Dear Marta,

Here is a worked problem on the depletion layer under a platinum contact on niobium-doped rutile. It treats two questions separately: which component of the permittivity tensor the crystal face selects, and how the electron tail at the edge of the layer changes the effective voltage.

PROBLEM

A planar Pt contact covers a uniformly doped n-type rutile TiO₂ crystal. The data are:

• temperature T = 295 K;
• donor density Nd = 10¹⁸ cm⁻³;
• relative permittivity along the c axis εc = 170 (compiled value, Crystal data cards; no temperature is stated, and I take it to hold at T);
• relative permittivity perpendicular to c, εa = 90 (assumed);
• lattice constants a = 4.59308 Å and c = 2.95889 Å (compiled values, Burdett 1987);
• built-in voltage Vbi = 0.8 V (assumed, and the same for every face).

The applied voltage V is counted positive when the metal is positive, which is forward bias. Find:

(a) the depletion width W and the largest field Emax at V = 0 for the faces (001), (101) and (100);
(b) the change that the electron tail makes to W on the (001) face, at V = 0 and at V = 0.6 V;
(c) the thickness of the region in which the electron density recovers, on the same face;
(d) the voltage intercept of a plot of 1/C² against V, and the doping that would be read on a (100) face if εc were used by mistake.

PREMISES

Every donor is ionised and gives one electron. The electrons obey Boltzmann statistics, and their quasi-Fermi level is flat through the layer. Holes, interface charge and image forces are left out. The metal is an equipotential plane, and the dielectric responds linearly. The numbers below are therefore those of a model contact with the listed data.

SOLUTION

Step 1. The permittivity that counts.

Let x be the distance from the metal into the crystal, along the surface normal, and let θ be the angle between this normal and the c axis. The potential φ depends on x alone, so the electric field lies along the normal. The displacement D need not do so, because the permittivity is a tensor. But a component of D parallel to the surface does not vary along the surface and adds nothing to div D. Gauss's law thus contains only the normal component of D, which is ε times the field, with

ε = ε₀ (εc cos²θ + εa sin²θ).   (1)

For (001) the normal is the c axis, and the bracket is εc. For (100) the normal is perpendicular to c, and the bracket is εa. The (101) plane cuts the a axis at a and the c axis at c, and runs parallel to the third axis. Its normal has components proportional to 1/a and 1/c, so that

cos²θ = a²/(a² + c²) = 0.707.   (2)

The bracket in (1) is then 147 for the (101) face.

Step 2. The first integral.

Set φ = 0 deep in the crystal. At the metal φ = −(Vbi − V). With q the positive elementary charge, define the dimensionless band bending u = −qφ/kT. It falls from

us = q(Vbi − V)/kT   (3)

at the metal to zero in the bulk. The electron density is n = Nd exp(−u), and the charge density is ρ = qNd(1 − exp(−u)). Poisson's equation, ε d²φ/dx² = −ρ, becomes

d²u/dx² = (1 − exp(−u))/λ²,   λ = √(εkT/(q²Nd)),   (4)

where λ is the Debye length. Multiply both sides by du/dx and integrate from the bulk, where u and du/dx vanish:

(du/dx)² = (2/λ²)(u − 1 + exp(−u)).   (5)

The −1 deserves attention. The donors contribute u to the last bracket. The electrons contribute minus the integral of exp(−u) from 0 to u, which is −(1 − exp(−u)). The −1 is therefore the mark of the electrons that remain at the edge of the layer.

Step 3. Field and width.

The bracket in (5) grows with u, because its derivative 1 − exp(−u) is positive for u > 0. The field is therefore strongest at the metal. Its magnitude there is (kT/q)|du/dx| at u = us:

Emax = (kT/(qλ)) √(2(us − 1 + exp(−us))).   (6)

The layer has no sharp edge, so W needs a definition. I take the width of a fully depleted slab that holds the same charge per area Q:

W = Q/(qNd) = ∫ (1 − n/Nd) dx, from x = 0 into the bulk.   (7)

The field vanishes in the bulk, so Gauss's law gives Q = εEmax, and hence

Emax = qNdW/ε.   (8)

Combining (6) and (8) gives W = λ √(2(us − 1 + exp(−us))). When exp(−us) is much smaller than us − 1, it can be dropped. Inserting λ and us then leaves

W = √(2ε(Vbi − V − kT/q)/(qNd)).   (9)

This is the formula to use. The correction is one kT/q, subtracted from the total voltage drop across the layer.

Step 4. Part (a), numbers at zero bias.

The thermal voltage is kT/q = 0.0254 V, so us = 31.5, and exp(−us) = 2.2 × 10⁻¹⁴ can be dropped. The effective voltage is Vbi − kT/q = 0.775 V. The donor charge density is qNd = 1.60 × 10⁵ A s/m³.

For the (001) face, ε = 1.51 × 10⁻⁹ A s/(V m). Equation (9) has the units

√[(A s/(V m)) · V/(A s/m³)] = √(m²) = m,

and gives W = 1.21 × 10⁻⁷ m = 121 nm. Equation (8) has the units (A s/m³) · m/(A s/(V m)) = V/m. The three faces compare as follows:

(001): W = 121 nm, Emax = 1.28 × 10⁷ V/m
(101): W = 112 nm, Emax = 1.38 × 10⁷ V/m
(100): W = 87.8 nm, Emax = 1.76 × 10⁷ V/m

The width scales as √ε and the field as 1/√ε. Their product is 2(Vbi − V − kT/q), which is the same on all three faces. In this model the (001) face has the widest layer and the weakest field.

Step 5. Part (b), the weight of the tail.

If the electrons were cut off sharply at the edge, the −1 in (5) would be absent at the metal, and the width would be W₀ = √(2ε(Vbi − V)/(qNd)). Dividing (9) by W₀ gives

W/W₀ = √(1 − 1/us).   (10)

On the (001) face at V = 0, W₀ = 123 nm, and the tail reduces the width by 1.6 %.

At V = 0.6 V the voltage drop is 0.200 V, so us = 7.87. Here exp(−us) = 3.8 × 10⁻⁴, which is less than a thousandth of us − 1, and (9) still serves. The results are W₀ = 61.3 nm, W = 57.3 nm and Emax = 6.10 × 10⁶ V/m. The reduction is now 6.6 %. By (10) the correction grows as forward bias lowers us.

Step 6. Part (c), how soft the edge is.

Since u falls with x, equation (5) gives dx = −λ du/√(2(u − 1 + exp(−u))). The density n = Nd/10 belongs to u = ln 10, and n = 9Nd/10 belongs to u = ln(10/9). The distance between these two points is

d = λ ∫ du/√(2(u − 1 + exp(−u))), from ln(10/9) to ln 10.   (11)

On the (001) face λ = 15.5 nm, and numerical integration gives d = 53.3 nm. Neither limit contains V, so d does not change with bias as long as us exceeds ln 10. The width W does change. The ratio d/W is 0.44 at V = 0 and 0.93 at V = 0.6 V.

The same integral taken from ln 2 to us gives the depth at which n = Nd/2. At V = 0 this depth is 118 nm, which lies within λ/4 of W. So W marks the middle of a soft edge.

Step 7. Part (d), what the capacitance plot shows.

Suppose that the electrons follow the test signal and that the donor charge stays fixed. The capacitance per area is C = −dQ/dV. From (7) and the full expression for W,

Q² = 2qεNd [Vbi − V − kT/q + (kT/q) exp(−us)].   (12)

Since dus/dV = −q/kT, the bracket has the derivative −(1 − exp(−us)), and therefore

C = (ε/W)(1 − exp(−us)).   (13)

Dropping exp(−us) again, and using (9), we find

1/C² = 2(Vbi − V − kT/q)/(qεNd).   (14)

At V = 0 the (001) face has C = 0.0125 F/m², where 1 F = 1 A s/V. The straight line (14) reaches zero at

Vi = Vbi − kT/q = 0.775 V.

To obtain the built-in voltage, add kT/q = 0.0254 V to the intercept. Vi must be extrapolated from smaller V. At V = Vi itself us = 1, so us − 1 vanishes and the exponential may not be dropped.

1/C² is plotted against V for the (001) and (100) faces, from (13) with the full W and from the straight line (14), with T = 295 K, Nd = 10¹⁸ cm⁻³, Vbi = 0.8 V, εc = 170 and εa = 90 held fixed. The two straight lines have different slopes but meet at Vi, where both reach zero. The full curves follow them at smaller V and bend away above them near Vi.

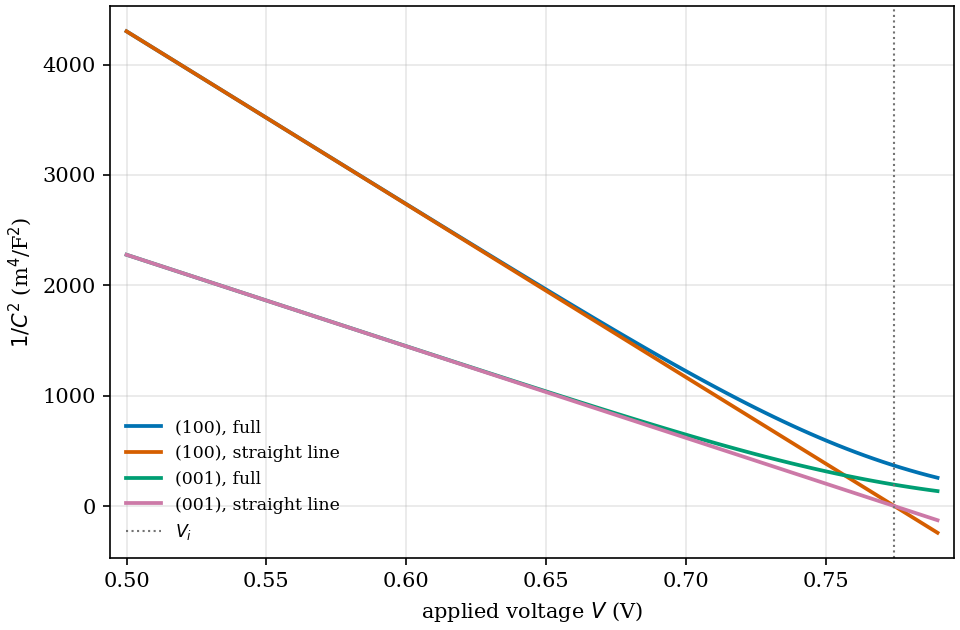

The slope has the magnitude 2/(qεNd), so it fixes the product εNd and not Nd alone. On a (100) face the correct permittivity is ε₀εa. Someone who inserts ε₀εc would read

Nd εa/εc = 5.29 × 10¹⁷ cm⁻³

in place of 10¹⁸ cm⁻³. The intercept contains no ε and is untouched by this mistake. The face orientation thus enters your plot through the slope, and the electron tail through the intercept.